Appendix: Time-reversal symmetry and the flat band of a (110) tunnel junction

Model and flat band. The YBa₂Cu₃O₇ junction is modelled by one layer with an assumed circular Fermi line, a d(x²−y²) gap and an opaque, specular barrier. The coordinate x runs from the barrier into the superconductor along the (110) normal, y runs along the edge, and k = kF(cos θ, sin θ) on the Fermi line. In either of the two spin blocks, the Nambu Hamiltonian is

H = ξ(k) τz + Δ(k) τx, with Δ = Δ₀ sin 2θ on the Fermi line.

Where the assumption enters. Time-reversal symmetry makes Δ real and ξ(k) = ξ(−k). Then H anticommutes with τy, and at fixed ky the vector (ξ, Δ) stays in a plane. Its number of clockwise turns as kx runs from −∞ to ∞ is

W = (1/2) Σ sgn(Δ) sgn(vx),

summed over the Fermi points. On the (110) edge both Δ and vx change sign between the two points, so W = sgn(ky) for 0 < |ky| < kF. With one zero-energy state per ky, this gives 2kF/(2π) = kF/π states per length and spin block. On a (100) edge Δ is the same at both points and W = 0.

For Δ₀ ≪ EF cos²θ, where EF is the Fermi energy, the slowly varying spinor χ of the zero state obeys

χ′ = (Δ/ħvx) τy χ, vx = vF cos θ.

The decaying solution has τy χ = −sgn(Δ) χ and density ∝ exp(−2κx), with κ = 2Δ₀|sin θ|/(ħvF).

Dropping the assumption. A field B₀ exp(−x/λ) along the c axis, without vortices, breaks the symmetry. With a real gap, the London vector potential is Ay = −λB₀ exp(−x/λ). For electron charge −e, ξ(k) becomes ξ(k + eA/ħ) in the electron entry and −ξ(k) becomes −ξ(k − eA/ħ) in the hole entry. The term linear in A is therefore

δH = (ħky eAy/m) τ0 = −eB₀λvF sin θ exp(−x/λ) τ0.

It commutes with τy, so the zero state is no longer protected. Averaging δH over the normalised density 2κ exp(−2κx) gives the first-order energy

E(θ) = −eB₀λvF sin θ · 2κλ/(1 + 2κλ).

This holds for |E| ≪ |Δ(θ)|, which excludes grazing angles. The shift is odd in ky: the flat band acquires a slope, and states at ±ky separate by 2|E|.

Size in the junction. The assumed parameters are λ = 150 nm, vF = 1.5 × 10⁵ m/s and Δ₀ = 20 meV; the field is B₀ = 0.01 T. At θ = π/4, 2κλ = 85.9 and

|E| = 0.157 meV,

or 0.79 percent of the local gap Δ₀. The Zeeman term, omitted above, would add at most μB B₀ = 5.8 × 10⁻⁴ meV for an assumed g = 2.

ky/kF = sin θ is varied in the figure, which shows the first-order energy E(θ) without a field and at B₀ = 0.01 T, for λ = 150 nm, vF = 1.5 × 10⁵ m/s and Δ₀ = 20 meV; grazing angles are left out. Without the field the band lies flat at zero energy. The field tilts it, lowering the states with ky > 0 and raising those with ky < 0.

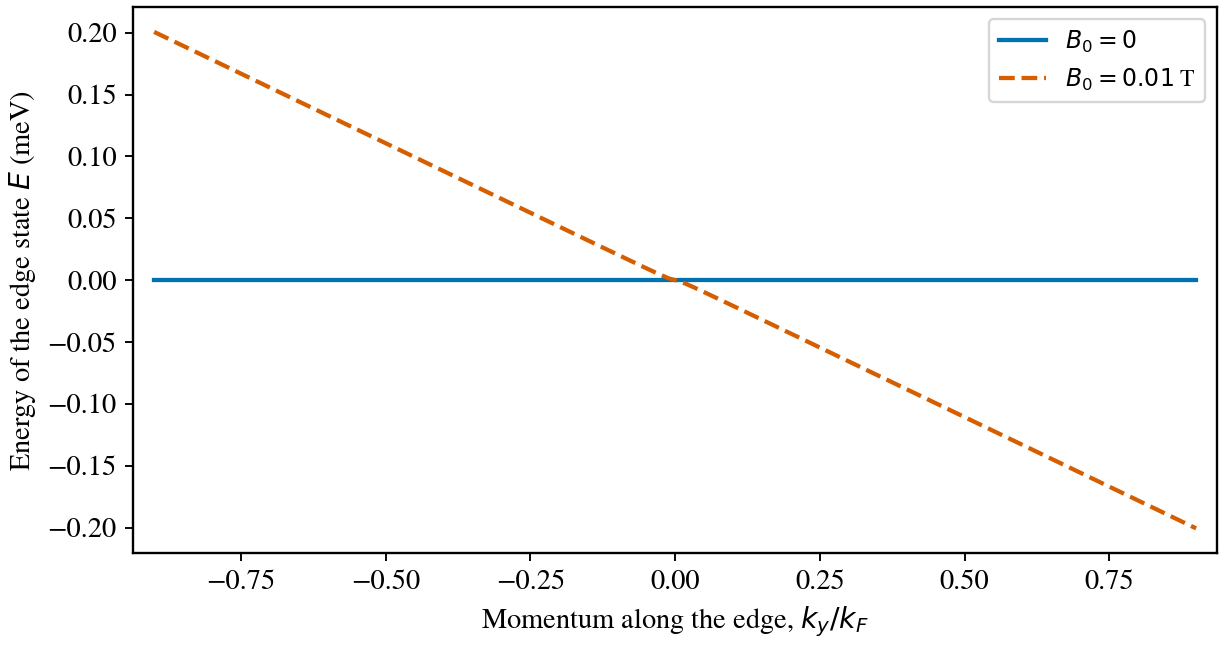

With a normal counter-electrode of constant density of states and weak tunnelling, each state gives a conductance peak of full width 4 arcosh(√2) kBT/e at half height. At 0.5 K this is 0.152 mV. The pair at θ = ±π/4 is separated by 0.315 mV, which exceeds that width. In this model the field thus shifts these states by more than the thermal half-width, while the shift remains small compared with the gap.